## Copper etching accelerated by regenerated cupric ions

Cupric ions dissolve copper by being reduced to cuprous ions. If oxygen then returns every cuprous ion to the cupric state, the dissolved metal itself becomes new oxidant. The task is to find the cupric concentration and the etched depth as functions of time, starting from the two reaction steps.

### Premises and conventions

A wafer exposes a flat copper film of area $A$ to a recirculated bath. The total liquid volume in the tank, lines and process chamber is $V$. The following premises hold until the film is cleared.

1. The liquid is well mixed, so each dissolved species has one concentration throughout $V$. The volume $V$ is constant, and no liquid is fed or drained.
2. Copper dissolves by the irreversible step
$$\mathrm{Cu(s)+Cu^{2+}\longrightarrow 2\,Cu^{+}}. \tag{1}$$
The symbols $\mathrm{Cu^{2+}}$ and $\mathrm{Cu^{+}}$ denote all dissolved copper in the respective oxidation state, including complexes.
3. The amount of metal dissolved per unit area and time is $kC_2$, where $C_2$ is the cupric concentration. The coefficient $k$ is constant and has the dimension of a velocity.
4. Dissolved oxygen reoxidizes cuprous copper by
$$\mathrm{4\,Cu^{+}+O_2+4\,H^{+}\longrightarrow 4\,Cu^{2+}+2\,H_2O}. \tag{2}$$
Oxygen and acid are supplied such that the amount of $\mathrm{Cu^+}$ oxidized per unit volume and time is $rC_1$, where $C_1$ is the cuprous concentration and $r$ is constant.
5. No copper precipitates, and no other reaction dissolves the film. Ligands neither take up nor release protons.
6. The film has a constant molar volume $V_m$ and recedes uniformly, with $A$ unchanged.

At $t=0$ the bath contains cupric copper at concentration $c_0>0$ and no cuprous copper. The etched depth $h$ is measured from the initial surface, so $h(0)=0$.

Twice reaction (1) plus reaction (2) gives the overall reaction
$$\mathrm{2\,Cu(s)+O_2+4\,H^{+}\longrightarrow 2\,Cu^{2+}+2\,H_2O}. \tag{3}$$
Each dissolved copper atom thus adds one cupric ion to the bath, once reoxidation is complete. It also consumes two protons and half an oxygen molecule.

### Balances at a finite reoxidation rate

The metal dissolves at the total rate $AkC_2$. By reaction (1), this removes $AkC_2$ of cupric copper per unit time and produces $2AkC_2$ of cuprous copper. Reoxidation transfers $VrC_1$ back. Division of both balances by $V$ and the definition
$$\kappa=\frac{kA}{V} \tag{4}$$
give
$$\frac{dC_2}{dt}=-\kappa C_2+rC_1,\qquad
\frac{dC_1}{dt}=2\kappa C_2-rC_1. \tag{5}$$
The sum of the two equations is the balance of total dissolved copper:
$$\frac{d(C_1+C_2)}{dt}=\kappa C_2. \tag{6}$$
The reoxidation terms cancel here because reaction (2) changes the oxidation state but not the amount of dissolved copper.

Equations (5) are linear with constant coefficients. A trial solution proportional to $e^{\lambda t}$ requires
$$(\lambda+\kappa)(\lambda+r)-2\kappa r=0,$$
or
$$\lambda^2+(\kappa+r)\lambda-\kappa r=0. \tag{7}$$
With
$$S=\sqrt{(\kappa+r)^2+4\kappa r}, \tag{8}$$
the roots are
$$\lambda_\pm=\frac{-(\kappa+r)\pm S}{2}. \tag{9}$$
Their product is $-\kappa r<0$, so $\lambda_+$ is positive and $\lambda_-$ is negative. The bath therefore has one growing mode and one decaying mode.

Write $C_2=B_+e^{\lambda_+t}+B_-e^{\lambda_-t}$. The initial concentrations and the first equation in (5) require
$$B_++B_-=c_0,\qquad \lambda_+B_++\lambda_-B_-=-\kappa c_0.$$
Since $\lambda_+-\lambda_-=S$ and $\lambda_++\lambda_-=-(\kappa+r)$, the solution for the coefficients is
$$B_+=c_0\frac{\lambda_++r}{S},\qquad
B_-=c_0\frac{\lambda_++\kappa}{S}.$$
Hence
$$C_2(t)=\frac{c_0}{S}\left[(\lambda_++r)e^{\lambda_+t}+(\lambda_++\kappa)e^{\lambda_-t}\right]. \tag{10}$$

The first equation in (5) also gives $C_1=(dC_2/dt+\kappa C_2)/r$. In this expression the coefficient of $e^{\lambda_+t}$ is
$$\frac{c_0}{rS}(\lambda_++r)(\lambda_++\kappa)=\frac{2\kappa c_0}{S},$$
where the characteristic equation was used. Because $\lambda_-+\kappa=-(\lambda_++r)$, the coefficient of $e^{\lambda_-t}$ has the same magnitude and the opposite sign. Therefore
$$C_1(t)=\frac{2\kappa c_0}{S}\left(e^{\lambda_+t}-e^{\lambda_-t}\right). \tag{11}$$
This vanishes at $t=0$ and is positive afterwards.

### The limit of rapid reoxidation

Rapid reoxidation means $r\to\infty$ at fixed $\kappa$ and on a fixed time interval $0\le t\le T$. To find the limit of the growth rate, multiply the numerator and denominator of $\lambda_+$ by $S+\kappa+r$:
$$\lambda_+=\frac{S^2-(\kappa+r)^2}{2(S+\kappa+r)}
=\frac{2\kappa r}{S+\kappa+r}. \tag{12}$$
Equation (8) gives $S/r\to1$, and thus $\lambda_+\to\kappa$.

The coefficients follow in the same way:
$$B_+=c_0\frac{\lambda_++r}{S}\to c_0,\qquad
B_-=c_0\frac{\lambda_++\kappa}{S}\to0.$$
Since $0<e^{\lambda_-t}\le1$, the decaying term in (10) is at most $B_-$ and vanishes uniformly on the interval. The growing term tends uniformly to $c_0e^{\kappa t}$. Equation (11) gives $C_1\to0$, because its exponentials remain bounded while $S\to\infty$. With $c(t)$ denoting the limiting cupric concentration,
$$\boxed{c(t)=c_0\exp\!\left(\frac{kAt}{V}\right)}. \tag{13}$$

The vanishing of $C_1$ does not imply a vanishing reoxidation flux. For every fixed $t>0$, equation (11) and $S/r\to1$ give
$$rC_1\to2\kappa c(t). \tag{14}$$
This flux replaces the cupric ion consumed in reaction (1) and adds one more. The first equation in (5) then becomes $dc/dt=-\kappa c+2\kappa c=\kappa c$, in agreement with (13).

The correction to the growth rate follows by rearranging (7):
$$r(\kappa-\lambda_+)=\lambda_+(\lambda_++\kappa).$$
The right side is positive and tends to $2\kappa^2$. Consequently
$$\lambda_+=\kappa-\frac{2\kappa^2}{r}+o\!\left(\frac1r\right). \tag{15}$$
A finite reoxidation rate thus lowers the growth rate, and the leading relative reduction is $2\kappa/r$.

### Etched depth

Dissolution of $kC_2\,dt$ moles per unit area removes a layer of thickness $V_mkC_2\,dt$. Thus
$$\frac{dh}{dt}=V_mkC_2. \tag{16}$$
Because $C_2$ converges uniformly to $c$, the limit may be taken under the time integral:
$$h(t)=V_mkc_0\int_0^t e^{\kappa s}\,ds
=\frac{V_mkc_0}{\kappa}\left(e^{\kappa t}-1\right).$$
Substitution of $\kappa=kA/V$ cancels $k$ in the prefactor:
$$\boxed{h(t)=V_mc_0\frac{V}{A}\left[\exp\!\left(\frac{kAt}{V}\right)-1\right]}. \tag{17}$$

The copper balance relates the depth to the cupric concentration. A depth $h$ releases $Ah/V_m$ moles, and complete reoxidation stores them as $V(c-c_0)$ moles of additional cupric copper. Therefore
$$\frac{Ah}{V_m}=V(c-c_0), \tag{18}$$
which reproduces (17) when (13) is inserted.

The prefactor defines a depth
$$H=V_mc_0\frac{V}{A}. \tag{19}$$
Its meaning follows from the case $r=0$. Equation (5) then gives $C_2=c_0e^{-\kappa t}$, and integration of (16) yields
$$h_{r=0}(t)=H\left(1-e^{-\kappa t}\right). \tag{20}$$
Thus $H$ is the greatest depth that the initial cupric stock can approach without regeneration. With complete regeneration, the depth instead passes $H$ at $t=(\ln2)/\kappa$.

### Etch rate and clearing time

Elimination of $c$ between (16) and (18), with $C_2=c$, gives
$$\frac{dh}{dt}=V_mkc_0+\kappa h=V_mkc_0\left(1+\frac hH\right). \tag{21}$$
The etch rate rises linearly with the depth already removed and exponentially with time. For a film of initial thickness $d$, setting $h=d$ in (17) gives the clearing time
$$t_d=\frac{V}{kA}\ln\!\left(1+\frac dH\right). \tag{22}$$

If the concentration were held at $c_0$, the clearing time would be $t_{\rm fixed}=d/(V_mkc_0)=(d/H)/\kappa$. Since $\ln(1+x)<x$ for $x>0$, regeneration without removal of the added copper gives the shorter time.

At finite $r$, integration of (6) and (16) gives
$$h=H\left(\frac{C_1+C_2}{c_0}-1\right). \tag{23}$$
Equation (6) also implies
$$\frac{d(C_1+C_2)}{dt}=\kappa(C_1+C_2)-\kappa C_1.$$
Since $C_1>0$ for $t>0$, total dissolved copper stays below $c_0e^{\kappa t}$. A film therefore clears later at finite $r$ than equation (22) predicts.

### Numerical illustration: a single-wafer recirculated bath

Consider a model wafer of diameter 300 mm, fully covered on one face by a copper film 1500 nm thick. The bath has a volume of 1000 cm³ and an initial cupric concentration of 10 mol/m³. The assumed model parameters are a molar volume of 7 cm³/mol, a dissolution coefficient $k=$ 0.002 cm/s and a reoxidation coefficient $r=$ 0.1 s⁻¹.

The exposed area is 707 cm². The time scale and depth scale are
$$\frac1\kappa=\frac{V}{kA},\qquad H=V_mc_0\frac VA,$$
with values of 707 s and 990 nm. The film is thicker than $H$, so the initial cupric stock could not clear it without regeneration.

In the limit of rapid reoxidation, equation (22) gives a clearing time of 652 s. A bath held at its initial concentration would need 1070 s. During the accelerated etch, the cupric concentration rises to 25.1 mol/m³, and the etch rate rises from 1.40 nm/s to 3.52 nm/s. At half the clearing time, the etched depth is 580 nm, which is less than half the film thickness.

The overall reaction consumes two protons per dissolved copper atom. The acid demand up to clearing is therefore $2(c-c_0)=$ 30.3 mol/m³.

For the assumed finite $r$, insertion of (10) and (11) into (23) and numerical solution of $h=d$ give a clearing time of 670 s. This is 2.7 % longer than the rapid-reoxidation result. For this model bath, the boxed formulas therefore predict clearing slightly early, while the regenerated cupric ions still shorten the etch relative to a bath of fixed concentration.

Rapid reoxidation, reoxidation at $r=$ 0.1 s⁻¹, a bath held at $c_0$ and a bath without reoxidation are compared by their etched depth over time, with $c_0=$ 10 mol/m³, $k=$ 0.002 cm/s and the same wafer and bath volume throughout. The first two curves bend upward and stay close together until they level off at the film thickness of 1500 nm, well before the straight line of the fixed concentration reaches it. Without reoxidation the curve flattens below $H$, and the film is never cleared.

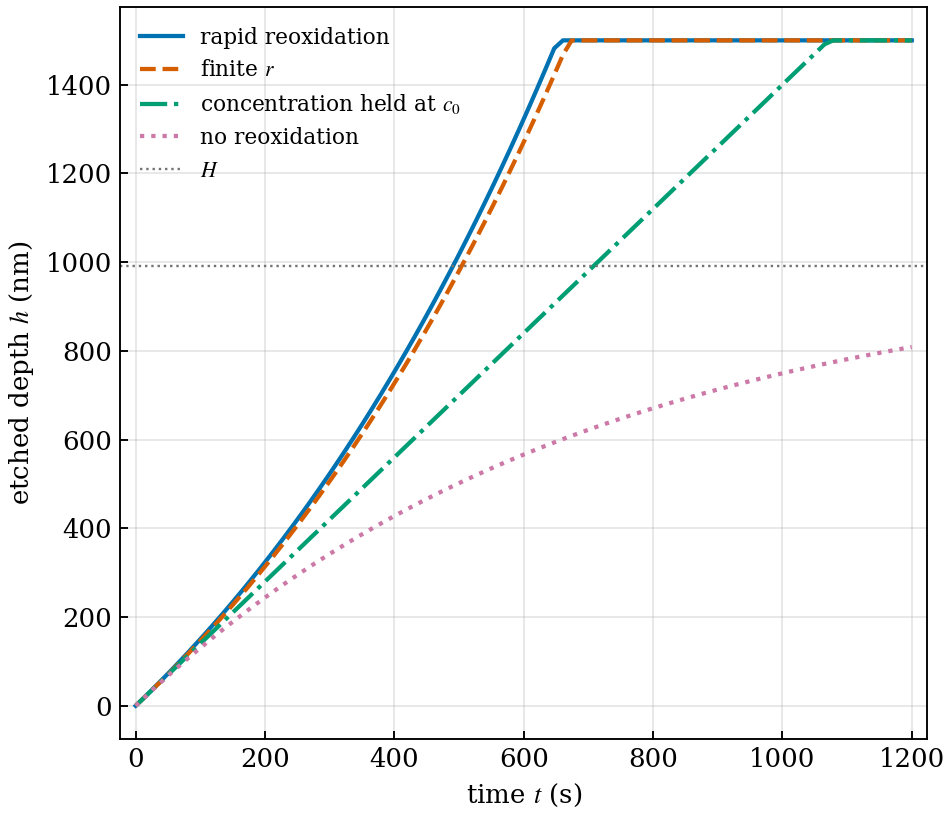

